# Golden-rule strength of randomly placed boundary planes

## Premises and conventions

Grain boundaries crossing a metal line along $x$ are represented by the potential

$$V(x)=S\sum_{n=1}^{N}\delta(x-x_n),$$

where $S$ has the dimension energy times length. The premises are:

1. Electrons have a spherical band $\varepsilon=\hbar^2k^2/2m$ and plane-wave states in a periodic box of length $L$ along $x$. Spin is conserved.
2. The planes are uniform and unbounded in $y$ and $z$. Their positions $x_n$ are independent and uniformly distributed over $L$, with mean spacing $D=L/N$.
3. Plane scattering is taken to order $S^2$. Interference between successive scattering events is left out, so the averaged rates enter a Boltzmann equation.
4. All other scattering has one relaxation time $\tau$ at the Fermi surface. The background mean free path is $\lambda=v_F\tau$, with $v_F=\hbar k_F/m$.
5. The electron gas is degenerate, the electric field $E$ along $x$ is uniform and weak, and scattering at the outer surfaces of the line is left out.

The scattering parameter $\alpha$ is defined by the total relaxation rate of the current-carrying part of the distribution:

$$\frac{1}{\tau^*(k_x)}=\frac{1}{\tau}\left(1+\alpha\,\frac{k_F}{|k_x|}\right).$$

The derivation has to show that the planes produce this dependence on $k_x$, and to find $\alpha$.

## Averaged matrix element

Because $V$ does not depend on $y$ and $z$, the transverse wave vector is conserved. Between states with equal transverse wave vector,

$$\langle k_x'|V|k_x\rangle=\frac{S}{L}\sum_{n=1}^{N}e^{iqx_n},\qquad q=k_x-k_x'.$$

The squared sum contains $N$ diagonal terms equal to 1 and $N(N-1)$ cross terms $e^{iq(x_n-x_{n'})}$. For independent positions, each cross term averages to $|\langle e^{iqx}\rangle|^2$. In the periodic box $q=2\pi j/L$ with integer $j$, so for $q\neq0$

$$\langle e^{iqx}\rangle=\frac1L\int_0^L e^{2\pi ijx/L}\,dx=0.$$

The diagonal terms remain:

$$\left\langle|\langle k_x'|V|k_x\rangle|^2\right\rangle=\frac{NS^2}{L^2}=\frac{S^2}{LD}.$$

## Rate of reversal

Fermi's golden rule gives the transition rate into a final state as $(2\pi/\hbar)$ times the squared matrix element times the energy delta function. With the transverse energy unchanged, energy conservation requires $k_x'^2=k_x^2$. The solution $k_x'=k_x$ leaves the occupation unchanged. The solution $k_x'=-k_x$ reverses the motion along the line.

For large $L$, the sum over final states of reversed direction becomes $(L/2\pi)\int dk_x'$. Spin conservation means that no spin factor appears. For $k_x>0$ the rate is

$$W(k_x)=\frac{2\pi}{\hbar}\,\frac{S^2}{LD}\,\frac{L}{2\pi}\int_{-\infty}^{0}\delta\!\left(\frac{\hbar^2(k_x^2-k_x'^2)}{2m}\right)dk_x'.$$

At $k_x'=-k_x$ the argument of the delta function has a slope of magnitude $\hbar^2|k_x|/m$. The integral is therefore $m/(\hbar^2|k_x|)$. The case $k_x<0$ follows by reflection, and

$$W(k_x)=\frac{mS^2}{\hbar^3D|k_x|}.$$

## Check against a single plane

The same rate follows from the wave function at one plane. Let $\kappa=mS/\hbar^2$ and $k=|k_x|$. The incident and reflected waves are $e^{ikx}+re^{-ikx}$, and the transmitted wave is $te^{ikx}$. Continuity at the plane gives $t=1+r$. Integrating the Schrödinger equation across the plane gives the jump in slope,

$$ikt-ik(1-r)=2\kappa t.$$

Inserting $t=1+r$ yields $ikr=\kappa(1+r)$, hence

$$r=\frac{\kappa}{ik-\kappa},\qquad \mathcal R(k)=|r|^2=\frac{\kappa^2}{k^2+\kappa^2}.$$

An electron meets planes at the mean rate $\hbar k/(mD)$. To order $S^2$, $\mathcal R=\kappa^2/k^2$, so the reversal rate is

$$\frac{\hbar k}{mD}\,\frac{\kappa^2}{k^2}=\frac{mS^2}{\hbar^3Dk},$$

in agreement with $W$.

## Relaxation of the current

Write the distribution as $f=f_0+g$, where $f_0$ is the equilibrium distribution and $g$ is linear in $E$. Let $\bar{\mathbf k}$ denote $\mathbf k$ with $k_x$ reversed. The forward and backward rates between these states are equal, so the Pauli factors combine as

$$W\{f(\mathbf k)[1-f(\bar{\mathbf k})]-f(\bar{\mathbf k})[1-f(\mathbf k)]\}=W[f(\mathbf k)-f(\bar{\mathbf k})].$$

Since $f_0(\mathbf k)=f_0(\bar{\mathbf k})$, the steady Boltzmann equation for charge $-e$ is

$$-eEv_x\frac{\partial f_0}{\partial\varepsilon}=-\frac{g(\mathbf k)}{\tau}-W[g(\mathbf k)-g(\bar{\mathbf k})].$$

The left side is odd in $k_x$. The even part of the equation gives $g_{\rm even}/\tau=0$, so $g(\bar{\mathbf k})=-g(\mathbf k)$. The bracket then equals $2g(\mathbf k)$, and

$$g=eEv_x\tau^*\frac{\partial f_0}{\partial\varepsilon},\qquad \frac1{\tau^*}=\frac1\tau+2W(k_x).$$

The factor 2 arises because a reversal removes an electron from one direction and adds it to the opposite one.

## The scattering parameter

The plane contribution $2W$ is proportional to $1/|k_x|$, as the definition of $\alpha$ requires. Equating the two forms gives

$$\frac{\alpha k_F}{\tau|k_x|}=\frac{2mS^2}{\hbar^3D|k_x|}
\quad\Longrightarrow\quad
\alpha=\frac{2mS^2\tau}{\hbar^3Dk_F}.$$

Substituting $\tau=m\lambda/(\hbar k_F)$ yields

$$\boxed{\alpha=2\,\frac{\lambda}{D}\left(\frac{mS}{\hbar^2k_F}\right)^2}$$

With $b=m|S|/(\hbar^2k_F)$ this reads $\alpha=2(\lambda/D)b^2$. The sign of $S$ drops out. The single-plane result at normal incidence, $\mathcal R_F=\mathcal R(k_F)=b^2/(1+b^2)$, gives $b^2=\mathcal R_F/(1-\mathcal R_F)$. The parameter can therefore also be written as

$$\alpha=2\,\frac{\lambda}{D}\,\frac{\mathcal R_F}{1-\mathcal R_F}.$$

## Resistivity

The current density is $-e$ times the sum of $v_xg$ over all $\mathbf k$ states per unit volume, including both spins. Dividing by $E$ gives the conductivity

$$\sigma=\frac{e^2}{4\pi^3}\int d^3k\;v_x^2\,\tau^*\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$

For a degenerate gas, $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$. Let $u=|k_x|/k_F$. The radial integral supplies $k_F^2\,m/(\hbar^2k_F)$, the azimuthal integral supplies $2\pi$, and the two signs of $k_x$ contribute equally:

$$\sigma=\frac{e^2k_F^3\tau}{\pi^2m}\int_0^1\frac{u^2}{1+\alpha/u}\,du.$$

Without planes the integral is $1/3$, which gives the background conductivity $\sigma_0=e^2k_F^3\tau/(3\pi^2m)$. With $\rho=1/\sigma$ and $\rho_0=1/\sigma_0$,

$$\frac{\rho_0}{\rho}=3\int_0^1\frac{u^3}{u+\alpha}\,du.$$

Polynomial division gives

$$\frac{u^3}{u+\alpha}=u^2-\alpha u+\alpha^2-\frac{\alpha^3}{u+\alpha},$$

and term-by-term integration yields

$$\frac{\rho_0}{\rho}=1-\frac{3\alpha}{2}+3\alpha^2-3\alpha^3\ln\!\left(1+\frac1\alpha\right).$$

To first order in $\alpha$, $\rho/\rho_0=1+3\alpha/2$.

The order-$S^2$ reversal probability per plane is $b^2/u^2$, which exceeds 1 for $u<b$. The integral extends the golden-rule rate into this range. For $b<1$, the contribution of these directions to $\sigma/\sigma_0$ is bounded by

$$3\int_0^b\frac{u^3}{u+\alpha}\,du<3\int_0^bu^2\,du=b^3.$$

## Numerical illustration

Consider a model free-electron metal line with mean boundary spacing $D=$ 80 nm. The assumed parameters are a band mass equal to the free-electron mass, $k_F=$ 17 nm$^{-1}$, a background mean free path $\lambda=$ 20 nm and a plane strength $S=$ 0.3 eV nm. The results belong to this model.

The dimensionless strength is

$$b=\frac{mS}{\hbar^2k_F}=0.232,$$

and the reflection probability at normal incidence is $\mathcal R_F=$ 0.0509. For $|k_x|=k_F$, the reversal rate is $W=$ 1.32 × 10¹² s$^{-1}$, while the background rate is $1/\tau=$ 9.84 × 10¹³ s$^{-1}$. The scattering parameter follows as

$$\alpha=2\,\frac{\lambda}{D}\,b^2=0.0268.$$

The directions with $u<b$ contribute less than $b^3=$ 0.0124 to $\sigma/\sigma_0$. The full integral gives

$$\frac{\rho}{\rho_0}=1.040,$$

so the boundary planes raise the resistivity of the model line by 3.98 percent.

The resistivity ratio $\rho/\rho_0$ from the full integral is plotted against the mean boundary spacing $D$ for three plane strengths $S$, with the free-electron mass, $k_F=$ 17 nm$^{-1}$ and $\lambda=$ 20 nm held fixed. It rises ever more steeply as the boundaries move closer together, and at each spacing it is larger for stronger planes. The vertical line marks the spacing of the model line, $D=$ 80 nm.

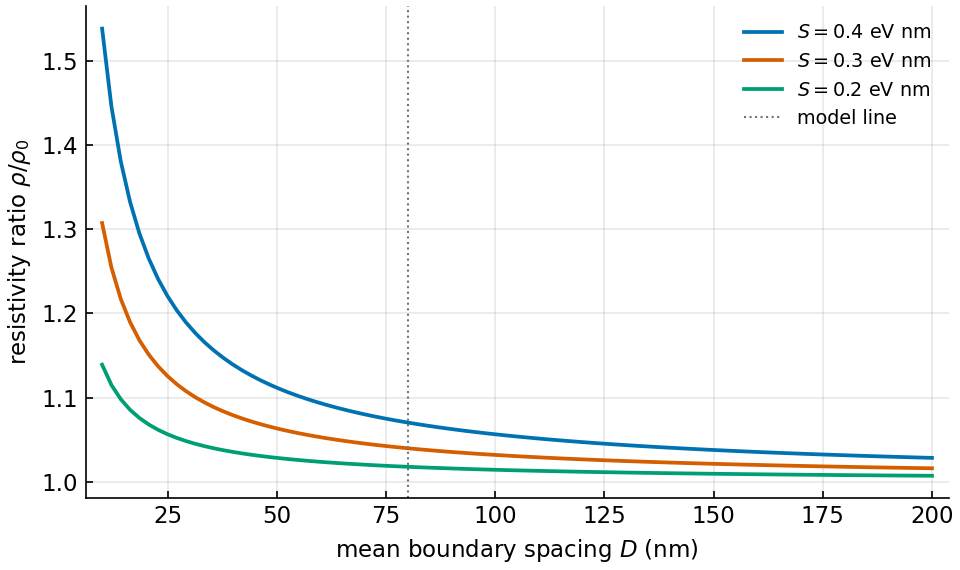

